\section*{Definitions and premises}

A tracer of mass $M$, here an SF$_6$ molecule, moves through H$_2$ gas. Its friction rate is the time integral of a projected force correlation, whereas the ordinary force correlation integrates to zero. We derive the relation between the two correlations first with a projection operator and then from the response to an applied force.

Tracer and gas obey classical mechanics with Hamiltonian $H$, and angle brackets denote the canonical average at temperature $T$. Let $P$ be one Cartesian component of the tracer's momentum, so that $\langle P^2\rangle=Mk_BT$. The Liouville operator, defined by the Poisson bracket $LA=\{A,H\}$, generates the motion $A(t)=e^{Lt}A$. A variable without a time argument is taken at $t=0$. The gas exerts the force $F=LP$, which depends on the positions and is assumed to have a finite mean square. Because equilibrium averages are stationary,
\begin{equation}\label{anti}
\langle (LA)B\rangle=-\langle A\,(LB)\rangle ,
\end{equation}
and in particular $\langle FP\rangle=0$.

The normalised momentum correlation and the ordinary force correlation are
\begin{equation}
C(t)=\frac{\langle P(t)P\rangle}{\langle P^2\rangle},\qquad
\Phi(t)=\frac{\langle F(t)F\rangle}{\langle P^2\rangle}.
\end{equation}
The Cauchy--Schwarz inequality gives $|C|\le1$ and $|\Phi|\le\Phi(0)$. Differentiating and using \eqref{anti},
\begin{equation}\label{deriv}
C'(t)=\frac{\langle F(t)P\rangle}{\langle P^2\rangle}
=-\frac{\langle P(t)F\rangle}{\langle P^2\rangle},\qquad
\Phi(t)=-C''(t).
\end{equation}
Since $C(0)=1$ and $C'(0)=0$, the running integral of $\Phi$ is
\begin{equation}\label{run}
I(t)=\int_0^t\Phi(s)\,ds=-C'(t).
\end{equation}
A tilde denotes the Laplace transform, $\tilde A(z)=\int_0^\infty e^{-zt}A(t)\,dt$, so that $\tilde I=\tilde\Phi/z$.

\section*{Route 1: projection operator}

\subsection*{The kernel equation}

Split any variable into a part proportional to $P$ and a part uncorrelated with $P$, using
\begin{equation}
\mathcal{P}A=P\,\frac{\langle AP\rangle}{\langle P^2\rangle},\qquad Q=1-\mathcal{P}.
\end{equation}
The projected force and its correlation are defined by
\begin{equation}\label{Kdef}
R(t)=e^{QLt}F,\qquad K(t)=\frac{\langle R(t)F\rangle}{\langle P^2\rangle}.
\end{equation}
Both the initial value $F$ and the derivative $QLR$ are uncorrelated with $P$, so $\langle R(t)P\rangle=0$ at all times. Equation \eqref{anti} then shows that $\langle R(t)^2\rangle$ is constant, so $K$ is bounded.

The derivative of $e^{L(t-s)}e^{QLs}$ with respect to $s$ is $-e^{L(t-s)}\mathcal{P}Le^{QLs}$. Integrating it from $0$ to $t$ gives Dyson's identity,
\begin{equation}
e^{Lt}=e^{QLt}+\int_0^t e^{L(t-s)}\,\mathcal{P}L\,e^{QLs}\,ds .
\end{equation}
Apply this to $F$. By \eqref{anti}, $\langle (LR(s))P\rangle=-\langle R(s)F\rangle$, and hence $\mathcal{P}LR(s)=-K(s)P$. The result is the generalised Langevin equation
\begin{equation}\label{gle}
F(t)=R(t)-\int_0^t K(s)\,P(t-s)\,ds .
\end{equation}
The ordinary force is thus the projected force plus a delayed drag. Multiply \eqref{gle} by $F$, average, divide by $\langle P^2\rangle$ and use \eqref{deriv}:
\begin{equation}\label{volterra}
K(t)=\Phi(t)-\int_0^t K(s)\,C'(t-s)\,ds .
\end{equation}
The transform of $C'$ is $-\tilde\Phi/z$, so $\tilde K=\tilde\Phi+\tilde K\tilde\Phi/z$, or
\begin{equation}\label{laplace}
\tilde K(z)=\frac{\tilde\Phi(z)}{1-\tilde\Phi(z)/z}.
\end{equation}

\subsection*{The vanishing integral}

Take the gas to be infinitely large before taking long times, and assume that $C(t)\to0$. Because $C''$ is bounded, Barbalat's lemma (a convergent function with a uniformly continuous derivative has a derivative tending to zero) gives $C'\to0$. By \eqref{run},
\begin{equation}\label{zero}
\int_0^\infty\Phi(t)\,dt=0 .
\end{equation}

\subsection*{The plateau}

Define the running integral of $K$ and the friction rate by
\begin{equation}
G(t)=\int_0^t K(s)\,ds,\qquad \gamma=G(\infty).
\end{equation}
Assume that $\gamma>0$ and that the memory decays within a correlation time $\tau_c$, in the sense that
\begin{equation}\label{env}
|K(t)|\le\frac{a\gamma}{\tau_c}\,e^{-t/\tau_c},
\end{equation}
with a constant $a\ge1$ of order one. Multiplying \eqref{gle} by $P$ and averaging gives
\begin{equation}\label{mem}
I(t)=\int_0^t K(s)\,C(t-s)\,ds .
\end{equation}
Since $|C|\le1$, it follows that $|I(t)|\le a\gamma(1-e^{-t/\tau_c})$, and integration of \eqref{run} gives $|1-C(t)|\le a\gamma t$. Replacing $C$ by $1$ in \eqref{mem} turns $I$ into $G$ and therefore changes it by at most $a^2\gamma^2t$. In addition, \eqref{env} gives $|G(t)-\gamma|\le a\gamma e^{-t/\tau_c}$. Together these estimates yield
\begin{equation}\label{bound}
\left|\frac{I(t)}{\gamma}-1\right|\le a\,e^{-t/\tau_c}+a^2\gamma t .
\end{equation}
The running integral therefore has a plateau at $\gamma$ in the window
\begin{equation}\label{window}
\tau_c\ll t\ll1/\gamma ,
\end{equation}
which requires $\epsilon=\gamma\tau_c\ll1$. For $a\epsilon<1$, the bound \eqref{bound} is smallest at $t=\tau_c\ln[1/(a\epsilon)]$, where it equals $a^2\epsilon\,(1+\ln[1/(a\epsilon)])$.

The plateau cannot be extended beyond these two time scales. At short times $|I|\le a\gamma t/\tau_c$, which is far below $\gamma$ for $t\ll\tau_c/a$. Furthermore, the integral of $I$ over any interval is a difference of two values of $C$ and is at most $2$. Hence $I$ cannot stay above $\gamma/2$ for longer than $4/\gamma$.

\section*{Route 2: response to an applied force}

\subsection*{The kernel equation}

Start from the canonical density $\rho_0\propto e^{-H/k_BT}$ and apply a weak, bounded force $f(t)$ to the tracer for $t>0$. The phase-space density obeys
\begin{equation}
\frac{\partial\rho}{\partial t}=-L\rho-f(t)\,\frac{\partial\rho}{\partial P}.
\end{equation}
Write $\rho=\rho_0+\delta\rho$ and use $L\rho_0=0$ and $\partial\rho_0/\partial P=-P\rho_0/\langle P^2\rangle$. To first order in $f$,
\begin{equation}
\delta\rho(t)=\frac{\rho_0}{\langle P^2\rangle}\int_0^t f(s)\,e^{-L(t-s)}P\,ds .
\end{equation}
Let $p(t)$ and $g(t)$ be the means of $P$ and $F$ in this driven ensemble; both vanish in equilibrium. Multiply $\delta\rho$ by $F$ and integrate over phase space. Moving the time evolution onto $F$ with \eqref{anti}, and using \eqref{deriv} and \eqref{run}, gives
\begin{equation}
g(t)=\int_0^t\frac{\langle F(t-s)P\rangle}{\langle P^2\rangle}\,f(s)\,ds
=-\int_0^t I(t-s)\,f(s)\,ds .
\end{equation}
Newton's law for the means is $p'=f+g$, with $p(0)=0$. In Laplace form these two equations give
\begin{equation}\label{pair}
\tilde g=-\frac{\tilde\Phi}{z}\,\tilde f,\qquad
z\tilde p=\left(1-\frac{\tilde\Phi}{z}\right)\tilde f .
\end{equation}

Now define a drag kernel $K_d$ as the relation between the mean force of the gas and the mean momentum:
\begin{equation}\label{drag}
g(t)=-\int_0^t K_d(s)\,p(t-s)\,ds .
\end{equation}
Then $\tilde K_d=-\tilde g/\tilde p$, and $\tilde f$ cancels when \eqref{pair} is inserted:
\begin{equation}\label{Kd}
\tilde K_d(z)=\frac{\tilde\Phi(z)}{1-\tilde\Phi(z)/z}.
\end{equation}
The denominator is the ratio of the net force $z\tilde p$ to the applied force $\tilde f$. The two correlations differ because $\Phi$ relates the force of the gas to the applied force, whereas $K_d$ relates it to the resulting momentum.

For $\mathrm{Re}\,z>\sqrt{\Phi(0)}$ we have $|\tilde\Phi/z|<1$, so \eqref{Kd} expands in a geometric series whose termwise inverse defines a continuous $K_d(t)$. Inverting $\tilde K_d=\tilde\Phi+\tilde K_d\tilde I$ with $I=-C'$ gives
\begin{equation}
K_d(t)=\Phi(t)-\int_0^t K_d(s)\,C'(t-s)\,ds .
\end{equation}
This is \eqref{volterra}, obtained without a projection. A linear Volterra equation of the second kind with continuous coefficients has a unique continuous solution, so $K_d=K$.

\subsection*{The vanishing integral}

Assume that $K_d$ is absolutely integrable, with integral $\gamma>0$. By \eqref{drag}, a steady mean momentum $p$ then meets the drag $-\gamma p$. Solving \eqref{Kd} for $\tilde\Phi$ and continuing analytically to $\mathrm{Re}\,z>0$,
\begin{equation}\label{Phiz}
\tilde\Phi(z)=\frac{z\tilde K_d(z)}{z+\tilde K_d(z)} .
\end{equation}
As $z\to0^+$, $\tilde K_d\to\gamma$ and therefore $\tilde\Phi\to0$. By Abel's theorem this is \eqref{zero}, provided that the time integral converges.

\subsection*{The plateau}

Assume the model kernel $K_d(t)=(\gamma/\tau_c)e^{-t/\tau_c}$ with $\epsilon=\gamma\tau_c<1/4$. Its transform is $\gamma/(1+z\tau_c)$, and \eqref{Phiz} gives
\begin{equation}
\tilde I(z)=\frac{\gamma}{\tau_cz^2+z+\gamma}.
\end{equation}
The poles lie at $z=-\lambda_\pm$, and partial fractions give
\begin{equation}\label{Iexp}
I(t)=\frac{\gamma}{r}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right),\qquad
\lambda_\pm=\frac{1\pm r}{2\tau_c},\qquad r=\sqrt{1-4\epsilon}.
\end{equation}
For small $\epsilon$ we have $\lambda_+\simeq1/\tau_c$, $\lambda_-\simeq\gamma$ and $1/r\simeq1+2\epsilon$. For $I$ to be close to $\gamma$, the fast exponential must have decayed and the slow one must still be near $1$, which is the window \eqref{window}. To first order in $\epsilon$, $\gamma t$ and $e^{-t/\tau_c}$,
\begin{equation}
1-\frac{I(t)}{\gamma}\simeq e^{-t/\tau_c}+\gamma t-2\epsilon .
\end{equation}
Setting $I'=0$ in \eqref{Iexp} locates the maximum:
\begin{equation}\label{max}
t_*=\frac{\tau_c}{r}\ln\frac{\lambda_+}{\lambda_-},\qquad
\frac{I(t_*)}{\gamma}=\frac{e^{-\lambda_-t_*}}{\lambda_+\tau_c}
\simeq1-\epsilon\left(\ln\frac1\epsilon-1\right).
\end{equation}
The smallest relative error is thus of order $\gamma\tau_c$ times a logarithm. Beyond $t_*$, $\Phi=I'$ is negative and approaches the tail $-\gamma^2e^{-\gamma t}$, to leading order in $\epsilon$. The area of this tail, $-\gamma$, cancels that of the initial peak.

\section*{A model of SF$_6$ in H$_2$}

Take $M=146.06$ amu for the tracer and $m=2.016$ amu for the gas molecules, at $T=300$ K and a pressure of 100 kPa. The gas is ideal, with number density $n$. The model takes $\gamma$ from Epstein's drag law, which holds for a slow, heavy, specularly reflecting sphere in free molecular flow:
\begin{equation}
\gamma=\frac{4\pi}{3}\,n d^2\,\frac{m}{M}\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
We assume a centre-to-centre contact distance $d=0.4$ nm and an exponential kernel with an assumed $\tau_c=0.1$ ps, so the following numbers belong to this model. They are $1/\gamma=2.52$ ns and $\epsilon=3.96 \times 10^{-5}$. Equation \eqref{Iexp} and $G/\gamma=1-e^{-t/\tau_c}$ give the two running integrals:

\begin{center}
\begin{tabular}{lcc}
\hline
$t$ & projected, $G/\gamma$ & ordinary, $I/\gamma$ \\
\hline
$\tau_c$ & 0.63212 & 0.63212 \\
$5\tau_c$ & 0.99326 & 0.99314 \\
$t_*$ & 0.99996 & 0.99964 \\
$1/(10\gamma)$ & 1.00000 & 0.90491 \\
$1/\gamma$ & 1.00000 & 0.36789 \\
$5/\gamma$ & 1.00000 & 0.00674 \\
\hline
\end{tabular}
\end{center}

The maximum lies at $t_*=1.01$ ps and falls short of $\gamma$ by 0.0362 percent, which is $9.14\,\epsilon$. To obtain $\gamma$ from $\Phi$ with a relative error below 0.01, the integration must stop between 0.462 ps and 25.6 ps.

The running integrals $G/\gamma$ and $I/\gamma$ are plotted against time on a logarithmic axis, for the exponential kernel with $\tau_c=0.1$ ps and $1/\gamma=2.52$ ns. They rise together on the scale $\tau_c$ and share a plateau in the window $\tau_c\ll t\ll1/\gamma$. The projected integral then stays at $\gamma$, whereas the ordinary one passes through a flat maximum at $t_*$ and decays to zero on the scale $1/\gamma$.

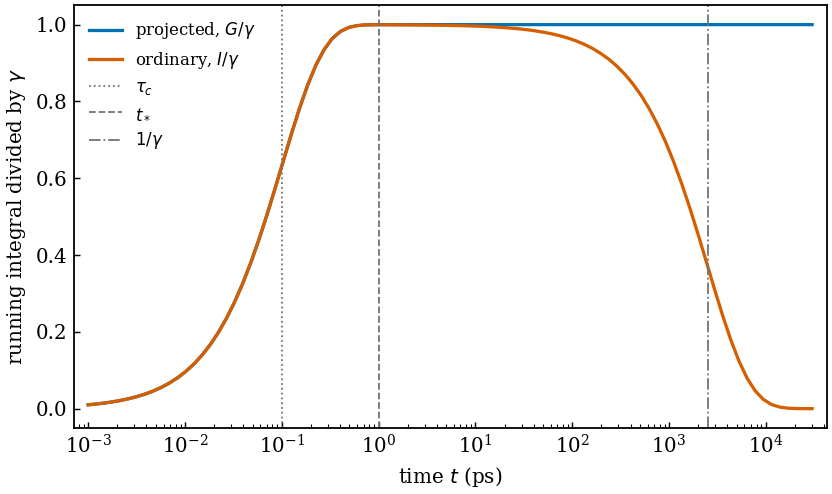

\section*{What each route assumes}

Both routes use classical Hamiltonian motion, a stationary ensemble and a finite $\langle F^2\rangle$. Neither needs a small mass ratio, a dilute gas or a separation of time scales to reach \eqref{volterra} and \eqref{laplace}.

Route 1 uses the ensemble through the antisymmetry \eqref{anti}, without invoking its canonical form, and assumes that the projected evolution $e^{QLt}$ exists. It identifies $K$ as the correlation of the projected force. The vanishing integral needs the decay of $C$. The plateau needs the envelope \eqref{env} and $\gamma\tau_c\ll1$, and the bound \eqref{bound} holds for every kernel shape within that envelope.

Route 2 assumes a canonical initial state, whose Maxwell distribution supplies $\partial\rho_0/\partial P$, and a response of first order in $f$. It identifies $K_d$ as a drag kernel, and the equality with \eqref{Kdef} follows from uniqueness. The vanishing integral needs an integrable kernel with $\gamma>0$ and a convergent integral of $\Phi$. The plateau formulas \eqref{Iexp} to \eqref{max} rest on the exponential kernel, for which they give the value of the error that \eqref{bound} limits from above.